# Initial stiffness and work of separation do not fix the strength of an interface with a film in series

It is commonly expected that the initial stiffness and work of separation of a traction–displacement curve suffice, through a universal binding form, to give its peak. This fails once the displacement includes film stretch. In Fig. 1 the dashed curve shares both its initial slope and its total area with the green one, yet its maximum, about 6.6 GPa, is less than half as high. The area missing under its low maximum is recovered in the long tail, where the dashed curve lies above the green one beyond about 0.18 nm.

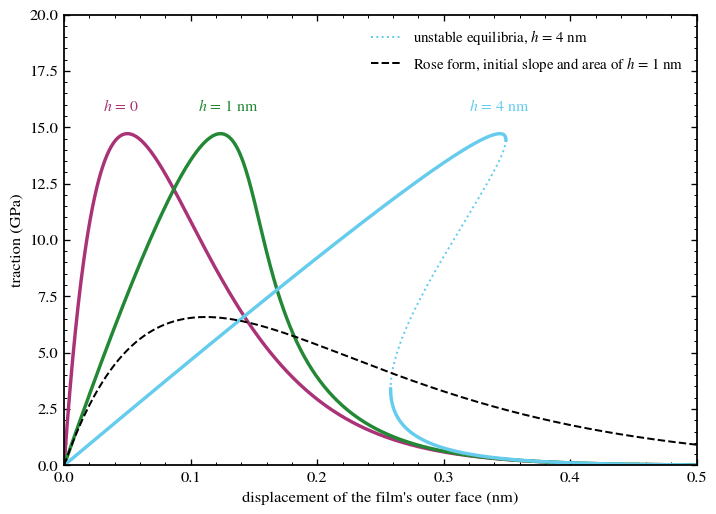

**Figure 1.** Calculated traction against displacement of the outer face of a linear elastic film (thickness $h$, uniaxial-strain modulus 200 GPa) on a rigid substrate. The interface opens uniformly and follows a Rose traction law with work of separation $W=2$ J/m² and characteristic length 0.05 nm; these are model parameters, not those of a specific material pair. Solid: $h=0$ (magenta), 1 nm (green) and 4 nm (light blue, stable branches). Dotted: unstable equilibria for 4 nm. Dashed: Rose form with the initial slope and area of the 1 nm curve.

The solid curves show why the inference fails. From magenta to green the maximum moves right by about 0.07 nm, and from magenta to light blue by about 0.29 nm. The ratio is close to four, as expected for films stretched linearly by the same traction; the height of the maximum is unchanged. The film therefore lowers the initial slope without weakening the interface. Beyond the maximum it contracts as the load falls, so the green curve descends more steeply than the magenta one. A Rose form has only one length, and stretching that length to match the softer rise also broadens the descent.

The error grows with thickness. The light blue branch starts at about 47 GPa/nm. Inserting this slope as the stiffness $k$ in the Rose peak $\sqrt{Wk}/e$, with the same $W$, gives $\sqrt{2\times47}/e\approx3.6$ GPa. The closed branch already carries that traction near 0.08 nm, and it continues to rise until the displacement reaches about 0.34 nm, more than four times as large. Its stable part ends only after the maximum, so even the film that snaps open under displacement control can first reach the full interface strength. A series of such fits would report a strength falling with film thickness for one and the same interface.

The stiffness entering the estimate must therefore be that of the interface alone, obtained by subtracting the film stretch at each traction. This invariance of the peak requires that film relaxation leave the interfacial bonding law unchanged and that the film itself survive the load.